\section*{Critical caustic strength for gas-film control of an instantaneous reaction}

An acid gas A passes from an exhaust stream into a caustic liquor, where one mole of A consumes $n$ moles of hydroxide at once. As the liquor is made stronger, the zone of reaction moves towards the liquid surface. It arrives there at a definite hydroxide concentration $C^*$, and from then on the gas side alone sets the rate of absorption. The six problems below derive $C^*$ and apply it to hydrogen bromide in the exhaust of an etch tool.

\subsection*{Premises and conventions}

\begin{itemize}
\item The flux $N$ of A is counted in moles per area and time, positive from gas to liquid. With $p$ the partial pressure of A in the bulk gas and $p_i$ that at the interface, the gas film passes
\begin{equation}
N = k_G\,(p-p_i). \label{gas}
\end{equation}
\item The liquid side is a flat, stagnant film of thickness $\delta$. The coordinate $x$ runs from $0$ at the interface to $\delta$ at the well-mixed bulk. Transport is steady and follows Fick's law with constant diffusivities $D_A$ and $D_{OH}$.
\item The coefficient $k_L=D_A/\delta$ belongs to A without reaction.
\item The bulk liquor contains hydroxide at concentration $C$ and no dissolved A.
\item The reaction is irreversible and so fast that A and hydroxide do not coexist. They meet in a plane at $x=x_r$.
\item At the interface $p_i=Hc_i$, where $c_i$ is the concentration of dissolved A and $H$ is a constant.
\end{itemize}

\subsection*{Problem 1. Where do the reactants meet?}

The surface concentration $c_i>0$ and the bulk strength $C>0$ are known. Find the position of the reaction plane and the flux of A.

\paragraph{Solution.} On either side of the plane nothing reacts, so a steady flux requires a linear profile. Dissolved A falls from $c_i$ at the interface to zero at $x_r$. Hydroxide falls from $C$ at $x=\delta$ to zero at $x_r$:
\begin{equation}
c_A = c_i\left(1-\frac{x}{x_r}\right),\qquad
c_{OH}=C\,\frac{x-x_r}{\delta-x_r}. \label{profiles}
\end{equation}
The first profile holds for $0\le x\le x_r$, the second for $x_r\le x\le\delta$. Fick's law gives the flux of A towards the plane, and stoichiometry demands $n$ times as much hydroxide from the other side:
\begin{equation}
N=\frac{D_A c_i}{x_r},\qquad nN=\frac{D_{OH}C}{\delta-x_r}. \label{fluxes}
\end{equation}
Solve each relation for its length, $x_r=D_Ac_i/N$ and $\delta-x_r=D_{OH}C/(nN)$. The two lengths add up to $\delta$, which leaves
\begin{equation}
N=\frac{1}{\delta}\left(D_Ac_i+\frac{D_{OH}C}{n}\right)
=k_L\left(c_i+\frac{D_{OH}}{D_A}\frac{C}{n}\right). \label{liquid}
\end{equation}
The position follows from $x_r=D_Ac_i/N$:
\begin{equation}
\frac{x_r}{\delta}=\frac{D_Ac_i}{D_Ac_i+D_{OH}C/n}. \label{position}
\end{equation}
At fixed $c_i$, stronger caustic raises the flux and draws the plane towards the interface. In a scrubber, however, $c_i$ is not fixed. It adjusts itself to what the gas film can deliver.

\subsection*{Problem 2. Couple the liquid to the gas film}

Now the gas pressure $p$ is known instead of $c_i$. Find $c_i$ and $N$ as functions of $C$, and state for which $C$ the solution makes physical sense.

\paragraph{Solution.} The same flux crosses both films. Equating \eqref{gas}, with $p_i=Hc_i$, to \eqref{liquid} gives
\begin{equation}
k_Gp-k_GHc_i=k_Lc_i+k_L\frac{D_{OH}}{D_A}\frac{C}{n}. \label{match}
\end{equation}
Two abbreviations tidy the result. The first is a concentration, the second a ratio of liquid-side to gas-side resistance for absorption without reaction:
\begin{equation}
C^*=\frac{n\,k_G\,p\,D_A}{k_L\,D_{OH}},\qquad
\beta=\frac{k_GH}{k_L}. \label{abbr}
\end{equation}
The last term of \eqref{match} is then $k_Gp\,C/C^*$. Solving for $c_i$ gives
\begin{equation}
c_i=\frac{k_Gp}{k_L}\,\frac{1-C/C^*}{1+\beta}, \label{ci}
\end{equation}
and inserting this in \eqref{gas} gives
\begin{equation}
N=k_Gp\,\frac{1+\beta\,C/C^*}{1+\beta}. \label{below}
\end{equation}
A concentration cannot be negative, so \eqref{ci} and \eqref{below} hold for $C\le C^*$. With $x_r=D_Ac_i/N$ the plane lies at
\begin{equation}
\frac{x_r}{\delta}=\frac{1-C/C^*}{1+\beta\,C/C^*}. \label{xr}
\end{equation}
It starts at the bulk edge of the film for $C=0$ and reaches the interface at $C=C^*$.

\subsection*{Problem 3. What happens at and above the critical strength?}

Show that the flux equals $k_Gp$ for every $C\ge C^*$, and find the hydroxide concentration at the interface.

\paragraph{Solution.} At $C=C^*$ the surface concentration \eqref{ci} vanishes and \eqref{below} becomes $N=k_Gp$. For stronger liquor the reaction plane cannot move further, because the gas contains no hydroxide. It stays at $x=0$. Arriving A is consumed there, hence $c_i=0$, $p_i=0$ and
\begin{equation}
N=k_Gp\qquad (C\ge C^*). \label{above}
\end{equation}
Hydroxide now diffuses across the whole film and may have a surface concentration $c_s$ above zero. The stoichiometric supply is
\begin{equation}
n\,k_Gp=\frac{D_{OH}(C-c_s)}{\delta}. \label{supply}
\end{equation}
With $\delta=D_A/k_L$ this yields
\begin{equation}
c_s=C-\frac{n\,k_Gp\,D_A}{k_LD_{OH}}=C-C^*. \label{cs}
\end{equation}
The condition $c_s\ge0$ is the same as $C\ge C^*$. The two regimes therefore join without a gap or an overlap, and the criterion for a reaction plane at the interface is
\begin{equation}
C\;\ge\;C^*=\frac{n\,k_G\,p\,D_A}{k_L\,D_{OH}}. \label{crit}
\end{equation}
Caustic beyond $C^*$ raises the surface concentration of hydroxide mole for mole and leaves the flux unchanged.

Two consequences help in using the criterion. First, $H$ does not appear in \eqref{crit}: the solubility of A has no influence on where the threshold lies. Second, solubility does decide how much speed the caustic buys. Comparing \eqref{below} at $C=0$ with \eqref{above} gives
\begin{equation}
\frac{N(C\ge C^*)}{N(C=0)}=1+\beta. \label{gain}
\end{equation}
A gas with large $\beta$ gains much from caustic. A gas with $\beta\ll1$ is absorbed at almost the full rate $k_Gp$ even by acid-free water, and for such a gas $C^*$ marks the strength that keeps the liquid alkaline right up to its surface.

Gases with $\beta$ equal to 0.1, 1 and 10 start from very different fluxes in liquor without caustic, yet all reach the gas-film limit at the same $C/C^*=1$. The figure shows $N/(k_Gp)$ against $C/C^*$, with $\beta$ held fixed along each curve. Below the threshold the flux rises linearly, most steeply for the largest $\beta$, and above it the three curves coincide.

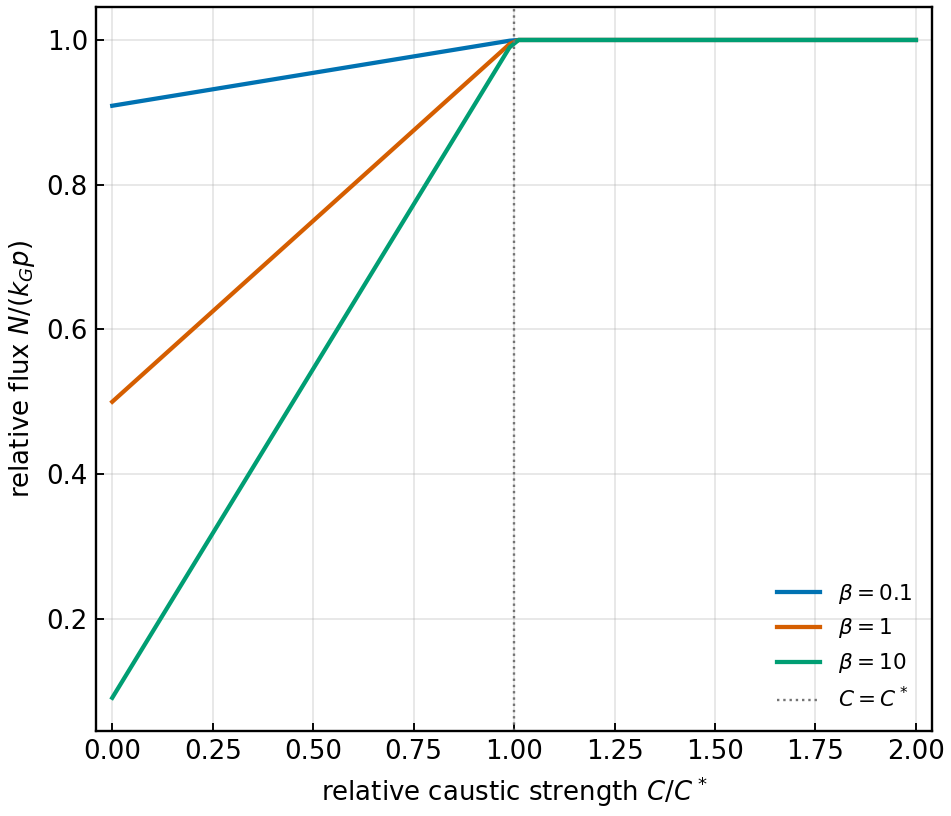

\subsection*{Problem 4. Critical strength for hydrogen bromide}

The exhaust of an etch tool enters a packed scrubber with 2000 ppm HBr by mole at a total pressure of 101.325 kPa and a temperature of 298 K. The recirculated liquor is a sodium hydroxide solution with a large excess of sodium bromide. Find $C^*$ at the gas inlet and the corresponding pH.

\paragraph{Solution.} \emph{The model.} HBr enters the liquor as H$^+$ and Br$^-$, and the proton reacts:
\begin{equation}
\mathrm{H^+ + OH^- \rightarrow H_2O}. \label{neutral}
\end{equation}
Thus A in the liquid is the proton, one per absorbed HBr, and $n=1$. The interfacial equilibrium with constant $K$ reads $c_{H}c_{Br}=Kp_i$. The model takes the excess bromide as uniform and omits the migration of H$^+$ and OH$^-$ in an electric field. The equilibrium is then linear, $p_i=Hc_i$ with $H=c_{Br}/K$, and the earlier results apply.

\emph{The parameters.} The following values are assumed for the model scrubber:
\begin{itemize}
\item gas-film coefficient $k_G$: 8 × 10⁻⁶ mol\,m$^{-2}$\,s$^{-1}$\,Pa$^{-1}$;
\item liquid-film coefficient $k_L$ for the proton: 0.4 mm/s;
\item diffusivity $D_A$ of the proton: 9 × 10⁻⁹ m$^2$/s;
\item diffusivity $D_{OH}$ of hydroxide: 5 × 10⁻⁹ m$^2$/s;
\item equilibrium constant $H$: 10⁻⁵ Pa\,m$^3$/mol.
\end{itemize}

\emph{The numbers.} The partial pressure of HBr is 203 Pa, and the largest flux the gas film can deliver is
\begin{equation}
N_{\max}=k_Gp. \label{nmax}
\end{equation}
This amounts to 1.62 mmol\,m$^{-2}$\,s$^{-1}$. The liquid film is $\delta=D_A/k_L$, or 22.5 $\mu$m thick. From \eqref{crit} the critical strength is 7.30 mol/m$^3$.

For the pH, set activities equal to concentrations in mol/L and assume an ion product with $\mathrm{p}K_w$ equal to 14. Then
\begin{equation}
\mathrm{pH}=\mathrm{p}K_w+\log_{10}\frac{C}{1\ \mathrm{mol/L}}, \label{ph}
\end{equation}
and the critical bulk pH is 11.9. At the gas inlet of this model scrubber, the bulk liquor must have at least this pH if the reaction plane is to sit at the interface.

\subsection*{Problem 5. What does a weaker liquor change?}

The bulk liquor at the gas inlet has half the critical strength. Find the loss of flux, the position of the reaction plane and the pH at the liquid surface.

\paragraph{Solution.} The resistance ratio $\beta=k_GH/k_L$ is 2.00 × 10⁻⁷. Equation \eqref{below} with $C=C^*/2$ gives the relative loss of flux
\begin{equation}
1-\frac{N}{k_Gp}=\frac{\beta}{2(1+\beta)}, \label{loss}
\end{equation}
which is 1.00 × 10⁻⁷. In this model the half-strength liquor absorbs HBr practically as fast as the critical one.

The inside of the film, however, is different. By \eqref{xr} the reaction plane lies
\begin{equation}
x_r=\frac{\delta}{2+\beta} \label{xhalf}
\end{equation}
below the surface, at a depth of 11.2 $\mu$m. Between the surface and this plane the liquid is acidic. The surface concentration of protons from \eqref{ci} is
\begin{equation}
c_i=\frac{k_Gp}{2k_L(1+\beta)}, \label{cihalf}
\end{equation}
or 2.03 mol/m$^3$. With $\mathrm{pH}=-\log_{10}(c_i/1\ \mathrm{mol/L})$ the surface has a pH of 2.7, while the bulk has a pH of 11.6. A probe in the bulk liquor reports an alkaline solution, yet the layer that touches the gas is acid.

For HBr in this model, the criterion \eqref{crit} is therefore a condition on the state of the surface. The flux is within a fraction $\beta$ of its gas-film limit at any strength, provided the bulk holds no acid.

\subsection*{Problem 6. Caustic feed for the whole scrubber}

The exhaust flows at 0.02 m$^3$/s, measured at the stated temperature and pressure. Liquor flows against it at 300 cm$^3$/s, in a single pass through the packing. HBr is to leave at 1 ppm. Find the interfacial area and the lowest feed strength that keeps the reaction plane at the interface everywhere in the packing. Treat both flows and all coefficients as constant, and let HBr be the sole consumer of hydroxide.

\paragraph{Solution.} \emph{Area.} Let $y$ be the mole fraction of HBr, $P$ the total pressure and $G$ the molar gas flow. The ideal gas law gives $G=PQ_G/(RT)$, or 0.818 mol/s. Where $C\ge C^*$, each element of area $dS$ along the gas path removes $k_GPy\,dS$:
\begin{equation}
G\,dy=-k_GPy\,dS\quad\Rightarrow\quad
S=\frac{G}{k_GP}\ln\frac{y_{in}}{y_{out}}. \label{area}
\end{equation}
The required interfacial area is 7.67 m$^2$. The caustic strength does not enter, as \eqref{above} demands.

\emph{Feed strength.} Fresh liquor of strength $C_f$ enters where the gas leaves. A hydroxide balance from this end to the level where the gas has mole fraction $y$ gives
\begin{equation}
C(y)=C_f-\frac{nG}{Q_L}\,(y-y_{out}). \label{line}
\end{equation}
The local critical strength is proportional to $y$, because $p=Py$. The surface concentration of hydroxide, from \eqref{cs}, is
\begin{equation}
c_s(y)=C_f-\frac{nG}{Q_L}(y-y_{out})-\frac{n\,k_GPy\,D_A}{k_LD_{OH}}. \label{margin}
\end{equation}
Both subtracted terms grow with $y$, so $c_s$ is smallest at the gas inlet. There the gas is richest and the liquor most spent. Requiring $c_s(y_{in})\ge0$ gives
\begin{equation}
C_f\ \ge\ C^*(y_{in})+\frac{nG}{Q_L}\,(y_{in}-y_{out}). \label{feed}
\end{equation}
The first term is the strength that must remain at the gas inlet, 7.30 mol/m$^3$ from Problem 4. The second is the hydroxide consumed on the way, 5.45 mol/m$^3$. The lowest feed strength is their sum, 12.7 mol/m$^3$, which corresponds to a feed pH of 12.1.

\emph{Comparison with a stoichiometric feed.} A feed that supplies just the consumed hydroxide leaves the packing with $C=0$. By \eqref{xr} the reaction plane at the gas inlet then lies at $x_r=\delta$, and the whole liquid film there is acid. Keeping the surface alkaline takes 2.34 times the stoichiometric feed. Any further caustic leaves the area \eqref{area} and the outlet fraction of HBr as they are.